SQUARE-ROOT ADVANCE OF THE SUPPRESSOR SATURATION FRONT

A suppressor diffuses from a plating bath into a narrow recess and adsorbs on its sidewalls. The wall near the mouth saturates first, and the saturated zone then lengthens towards the floor. This guide derives the depth z(t) of that zone for a round via and for a long trench, and the time needed to cover the sidewalls to a depth H. At each "Predict" line, cover the text below it and write down your answer before reading on.

1. CONVENTIONS AND PREMISES

The coordinate x measures depth from the mouth, where x = 0, towards the floor. The quantities are:

C(x,t): dissolved suppressor, amount per volume of solution
C₀: the value of C at the mouth
D: diffusion coefficient of the suppressor
G: adsorbed amount per wall area at saturation
A: cross-sectional area of the recess
P: length of adsorbing wall around that cross-section
z(t): depth of the saturated zone

The "suppressed zone" means the stretch of sidewall on which the adsorbed amount has reached G.

The derivation uses these premises:

(a) The recess has straight walls and a fixed cross-section. Metal deposited during the process does not change A or P.
(b) The solution inside is at rest, and the suppressor moves by diffusion with constant D.
(c) The bath holds the concentration at the mouth at C₀.
(d) At t = 0 the recess contains no suppressor, either dissolved or adsorbed, so z(0) = 0.
(e) Adsorption is irreversible. A saturated wall takes up no more suppressor and releases none.
(f) Adsorption on free wall is so rapid that the dissolved concentration falls to zero at the edge of the saturated zone. This edge is treated as a sharp front at x = z(t).
(g) The wall capacity is large compared with the dissolved content. In terms of

ε = A C₀/(P G),

this premise reads ε ≪ 1.

For a via of radius a, A = πa² and P = 2πa, so A/P = a/2 and ε = a C₀/(2G). The condition G ≫ a C₀ therefore ensures premise (g).

2. WHEN IS A SHARP FRONT A FAIR DESCRIPTION?

Premise (f) replaces a gradual fall in concentration by a sharp edge. Its length scale in a trench of width w follows from the diffusion equation.

Let y run across the trench from −w/2 to w/2, and let ξ be the distance beyond the front. Hold the front momentarily in place. Steady diffusion then obeys

∂²C/∂ξ² + ∂²C/∂y² = 0.

Rapid capture on free wall sets C = 0 at y = ±w/2.

Predict: which solution, symmetric about the middle of the trench, decays most slowly with ξ?

The symmetric solutions that vanish at both walls contain cos(nπy/w) with n = 1, 3, 5, and so on. Each one must be multiplied by exp(−nπξ/w) to satisfy the equation and decay with depth. The slowest decay has n = 1:

C ∝ cos(πy/w) exp(−πξ/w).

The dissolved suppressor thus reaches beyond the front by a decay length w/π. The sharp-front model describes depths z ≫ w/π. Starting it at z(0) = 0 extends the model to the mouth, as stated in premise (d).

Behind the front the walls are saturated and take no flux. A concentration that does not depend on y satisfies this wall condition, so one coordinate, x, suffices there.

3. THE CONCENTRATION BEHIND THE FRONT

In the saturated zone, 0 < x < z, suppressor is neither gained nor lost at the walls. Conservation gives the one-dimensional diffusion equation

∂C/∂t = D ∂²C/∂x².

The boundary values are C(0,t) = C₀ and C(z,t) = 0.

When ε is small, take the profile at each instant to be the steady one for the current value of z. This is the quasi-steady approximation. Section 4 tests its consistency, and Section 7 compares it with a solution that keeps the time derivative.

Predict: what shape does the steady profile have?

With the time derivative set to zero, ∂²C/∂x² = 0. The profile is a straight line, and the two boundary values fix it:

C(x,t) = C₀ (1 − x/z).

Its slope is −C₀/z. Fick's law gives the flux per cross-sectional area, counted positive towards the floor:

J = −D ∂C/∂x = D C₀/z.

The amount delivered to the front per unit time is therefore

A J = A D C₀/z.

The supply weakens as the front moves deeper because the same concentration difference is spread over a longer path.

4. THE BALANCE AT THE FRONT

Predict: how much suppressor is needed to move the front by a small distance dz?

The newly saturated wall has area P dz, so it needs the amount P G dz. The dissolved concentration at the front is zero, so the moving edge collects no further amount from the solution ahead of it. Diffusion through the saturated zone supplies everything. In a time dt,

P G dz = (A D C₀/z) dt.

Dividing by P G dt and multiplying by z gives

z dz/dt = (A/P) D C₀/G = ε D.

Now test the quasi-steady approximation. The straight-line profile contains the dissolved amount

A ∫₀ᶻ C₀ (1 − x/z) dx = A C₀ z/2.

This amount grows at the rate (A C₀/2) dz/dt, while the wall takes up suppressor at the rate P G dz/dt. The ratio of the two rates is

(A C₀/2)/(P G) = ε/2.

For ε ≪ 1, filling the solution takes a small share of the supply, which is consistent with a flux that is the same at the mouth and at the front.

5. INTEGRATION: WHERE THE SQUARE ROOT COMES FROM

Predict: the speed is inversely proportional to the depth already covered. How does depth grow with time?

Since z dz/dt = ½ d(z²)/dt, the balance becomes

d(z²)/dt = 2 (A/P) D C₀/G.

The right-hand side is constant. Integrating from z(0) = 0 gives

z² = 2 (A/P) D C₀ t/G,

and the positive root is

z(t) = √[2 (A/P) D C₀ t/G].

Let t_H be the time at which z = H. Solving for it gives

t_H = (P/A) G H²/(2 D C₀).

This time refers to the sidewalls. Adsorption on the floor is not included.

6. THE AREA FACTOR FOR A VIA AND FOR A TRENCH

The shape of the opening enters through A/P, the cross-section that supplies suppressor divided by the wall length that consumes it.

Round via of radius a. Here A/P = a/2. The factor 2 cancels:

z(t) = √(a D C₀ t/G),
t_H = G H²/(a D C₀).

Predict: for a trench of width w, does w or w/2 take the place of a?

Consider a trench of length L, so long that its end walls can be left out of the balance. The cross-section is A = wL. The two sidewalls give P = 2L. Hence A/P = w/2, and

z(t) = √(w D C₀ t/G),
t_H = G H²/(w D C₀).

The full width w replaces the radius a. The small parameter for the trench is

ε = w C₀/(2G).

To compare the two shapes at equal aspect ratio, choose a via with diameter 2a = w and the same depth H. Its covering time is

G H²/[(w/2) D C₀] = 2 G H²/(w D C₀).

For equal D, C₀ and G, the via takes twice as long as the trench. The reason is visible in A/P: the via has w/4, while the trench has w/2. Inserting the half-width into the via formula would therefore double the time predicted for the trench.

7. A CHECK THAT KEEPS THE TIME DERIVATIVE

The straight-line profile neglected the time needed to fill the solution. The diffusion equation with its moving front can also be solved without that approximation, while all the sharp-front premises are kept.

Divided by P G, the balance A J = P G dz/dt at the front reads

dz/dt = −ε D ∂(C/C₀)/∂x at x = z.

The fixed lengths A/P and G/C₀ thus enter only through their ratio ε, and H plays no part before the front reaches it.

Predict: in which combination should x and t appear?

The length formed from D and t is √(Dt). Try a front at

z = 2λ√(Dt),

with a constant λ > 0, and the profile

C = C₀ [1 − erf(x/(2√(Dt)))/erf(λ)].

This profile satisfies the diffusion equation because erf(x/(2√(Dt))) does. It equals C₀ at x = 0 and zero at x = z. The remaining condition is the balance at the front.

The derivative of erf(u) is (2/√π) exp(−u²). The flux at the front is therefore

−D ∂C/∂x = C₀ √(D/(πt)) exp(−λ²)/erf(λ).

The front speed is dz/dt = λ√(D/t). Substitute both into A J = P G dz/dt:

A C₀ √(D/(πt)) exp(−λ²)/erf(λ) = P G λ√(D/t).

The factor √(D/t) cancels, leaving

√π λ exp(λ²) erf(λ) = ε.

The left-hand side rises continuously from zero without bound, so each positive ε gives one positive λ. The square-root law thus survives when the time derivative is kept. What changes is its coefficient.

Let t_S be the time at which this solution reaches H. From H² = 4λ²D t_S,

t_S = H²/(4λ²D).

The quasi-steady time can be written t_H = H²/(2εD). Therefore

t_S/t_H = ε/(2λ²).

Predict: is this ratio larger or smaller than 1?

Write the error function as an integral:

ε = 2λ ∫₀^λ exp(λ² − u²) du.

Within the integration range the exponent lies between 0 and λ². The integral therefore lies between λ and λ exp(λ²), which gives

2λ² ≤ ε ≤ 2λ² exp(λ²).

The left inequality also says λ² ≤ ε/2. Dividing through by 2λ² then yields

1 ≤ t_S/t_H ≤ exp(ε/2).

Filling the solution delays the front, and the delay factor tends to 1 as ε tends to zero. This proves the quasi-steady result in that limit.

The first correction follows from the expansion

√π λ exp(λ²) erf(λ) = 2λ² + (4/3)λ⁴ + …

Setting this equal to ε and dividing by 2λ² gives

t_S/t_H = 1 + (2/3)λ² + …

At leading order λ² = ε/2, so

t_S/t_H = 1 + ε/3 + …

8. NUMERICAL ILLUSTRATION: A MODEL NICKEL TRENCH

Take a model trench prepared for nickel plating, with these conditions:

width w = 1000 nm
depth H = 10000 nm
suppressor concentration at the mouth C₀ = 0.02 mol/m³

Two further parameters are assumed:

diffusion coefficient D = 5 × 10⁻¹¹ m²/s
saturation coverage on the nickel sidewall G = 1.5 × 10⁻⁷ mol/m²

The results below belong to this model.

The aspect ratio is H/w = 10. The decay length beyond the front is w/π = 318 nm, which is 0.0318 of the depth H. The capacity parameter is

ε = w C₀/(2G) = 0.0667.

Predict: which formula gives the covering time, and what length belongs in its denominator?

For a trench the length is the full width:

t_H = G H²/(w D C₀) = 15 s.

Because depth grows as √t, the front reaches H/2 after t_H/4 = 3.75 s. At that moment the upper half of each sidewall is saturated, and the lower half is still free of suppressor in the sharp-front model.

Keeping the time derivative gives λ = 0.181 and

t_S = 15.3 s.

The ratio t_S/t_H is 1.022, compared with 1 + ε/3 = 1.022 from the first correction.

A via of diameter w and depth H, with the same D, C₀ and G, has the quasi-steady covering time 30 s. The trench needs half that time, 15 s, because each unit of its sidewall area is supplied through twice the cross-section.

The plot below shows the quasi-steady depth z(t) of the saturated zone for the trench and for this via, with w = 1000 nm, H = 10000 nm and the values of D, C₀ and G listed above. Both fronts slow down as they go deeper, and each passes H/2 after a quarter of its own covering time. Once a front reaches H, the sidewalls are fully covered and its curve stays level.

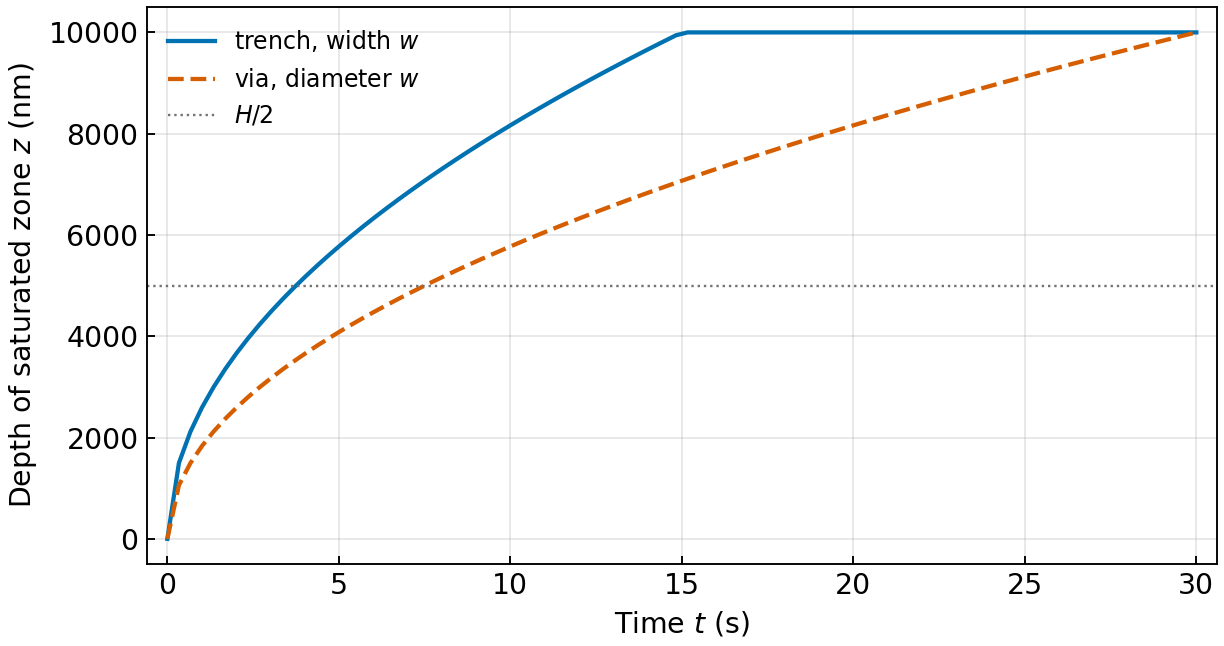

